# How thick must the semiconductor be in a barrier supercell?

**The statement.** A slab of thickness $L$ lies between two gapless metals. Its gap $E_g$ is symmetric, and slab and metals have the same band velocity $v$, as in the two-band model below. The metal-induced density at midgap, relative to that in the metal, stays below a tolerance $t$ at the slab centre if

$$L\ge\frac1\kappa\ln\frac2t,\qquad \kappa=\frac{E_g}{2\hbar v},\qquad 0<t<1 .$$

**On "symmetric two-band gap".** The smallest model has two components and one dimension:

$$H=-i\hbar v\,\sigma_x\frac{d}{dz}+\Delta(z)\,\sigma_z .$$

Here $\Delta=E_g/2$ for $0<z<L$, and $\Delta=0$ in the semi-infinite metals on both sides. Energies are counted from midgap, where the Fermi level is placed. In the slab a wave $e^{iqz}$ has $E^2=\Delta^2+(\hbar vq)^2$. Inside the gap $q$ is imaginary, with magnitude

$$\kappa(E)=\frac{\sqrt{\Delta^2-E^2}}{\hbar v}.$$

This is largest at $E=0$, where it equals $\kappa$. The criterion thus concerns the midgap density; tails at other gap energies are longer.

**On "decay constant".** $\kappa$ belongs to the amplitude, so the density of a single tail falls as $e^{-2\kappa z}$. The centre lies at $z=L/2$, which gives $e^{-\kappa L}$ per interface. The 2 in the exponent cancels the half in the distance. The 2 inside the logarithm has another origin: it counts the interfaces.

**On adding the two tails.** The model can be solved with both metals present. At $E=0$ the slab equation is $\psi'=-\kappa\sigma_y\psi$. In the metals the right- and left-moving waves are the constant spinors $u_\pm=(1,\pm1)^T/\sqrt2$, and $\sigma_yu_+=-iu_-$.

A unit wave from the left must leave a pure $u_+$ at $z=L$. Continuity of $\psi$ then gives

$$\psi_{\rm l}(z)=\frac{\cosh[\kappa(L-z)]\,u_+-i\sinh[\kappa(L-z)]\,u_-}{\cosh\kappa L}.$$

A unit wave from the right must leave a pure $u_-$ at $z=0$:

$$\psi_{\rm r}(z)=\frac{\cosh(\kappa z)\,u_--i\sinh(\kappa z)\,u_+}{\cosh\kappa L}.$$

The two incident waves are independent states, so their densities add. Since $u_+$ and $u_-$ are orthogonal,

$$|\psi_{\rm l}|^2+|\psi_{\rm r}|^2=\frac{\cosh[2\kappa(L-z)]+\cosh(2\kappa z)}{\cosh^2\kappa L}=\frac{2\cosh[\kappa(L-2z)]}{\cosh\kappa L}.$$

At both interfaces this equals 2, which is also the density throughout the metals. The relative density is therefore

$$n(z)=\frac{\cosh[\kappa(L-2z)]}{\cosh\kappa L},\qquad n(L/2)=\frac1{\cosh\kappa L}.$$

For $L\to\infty$ at fixed $z$, $n(z)\to e^{-2\kappa z}$, the single tail used above.

**On "requires".** The closed form can be written

$$n(L/2)=\frac{2e^{-\kappa L}}{1+e^{-2\kappa L}}<2e^{-\kappa L}.$$

The sum of two single tails is thus an upper bound, and $L=\kappa^{-1}\ln(2/t)$ is sufficient. The necessary and sufficient thickness in this model is

$$L_{\min}=\frac1\kappa\,\mathrm{arcosh}\frac1t .$$

The sufficient thickness $\kappa^{-1}\ln(2/t)$ exceeds it by

$$\frac1\kappa\ln\frac{2}{1+\sqrt{1-t^2}},$$

which vanishes as $t\to0$ at fixed $\kappa$.

**On the gap to insert.** Take the model with a silicon gap of 1.12 eV (300 K; compiled value, Wing 2021). For a semilocal calculation take an assumed gap of 0.6 eV. Both cases use an assumed velocity $v=$ 5 × 10⁵ m/s. The thicknesses below are those of the model.

| $E_g$ (eV) | $t$ | $L_{\min}$ (nm) | $\kappa^{-1}\ln(2/t)$ (nm) |
|---|---|---|---|
| 1.12 | 0.5 | 0.7740 | 0.8147 |
| 1.12 | 0.01 | 3.114 | 3.114 |
| 0.6 | 0.5 | 1.445 | 1.521 |
| 0.6 | 0.01 | 5.812 | 5.812 |

For the smaller gap and $t=$ 0.01, the sufficient thickness $\kappa^{-1}\ln(2/t)$ exceeds $L_{\min}$ by 2.74 × 10⁻⁵ nm.

**On the underestimated gap.** At fixed $v$ and $t$, the thickness scales as $1/E_g$. The smaller gap therefore needs a slab thicker by the factor 1.87. If the slab is instead given the thickness $L_{\min}$ of the larger gap, the semilocal calculation leaves a relative density of 0.117 at its centre, which is 11.7 times the tolerance.

The smaller gap of 0.6 eV leaves a higher relative density at the slab centre than the gap of 1.12 eV at every thickness $L>0$. The figure shows $n(L/2)$ against $L$ for both gaps, with $v=$ 5 × 10⁵ m/s and the tolerance $t=$ 0.01 held fixed. At the marked thickness of 3.11 nm the larger gap just meets the tolerance, while the smaller gap meets it only at 5.81 nm.

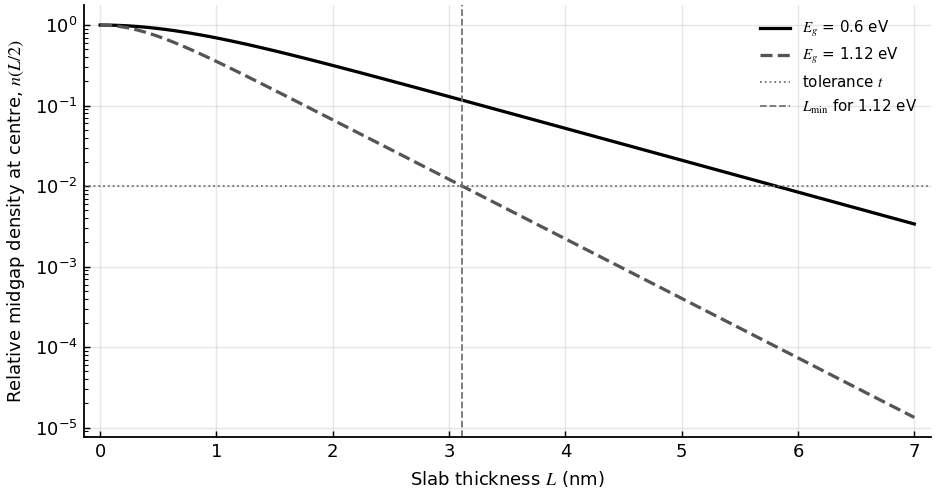

**On correcting the gap afterwards.** A shift applied to the band energies alone leaves $\psi$ unchanged, and with it the density at the centre. The gap that fixes $L$ is thus the gap of the Hamiltonian whose wavefunctions are computed.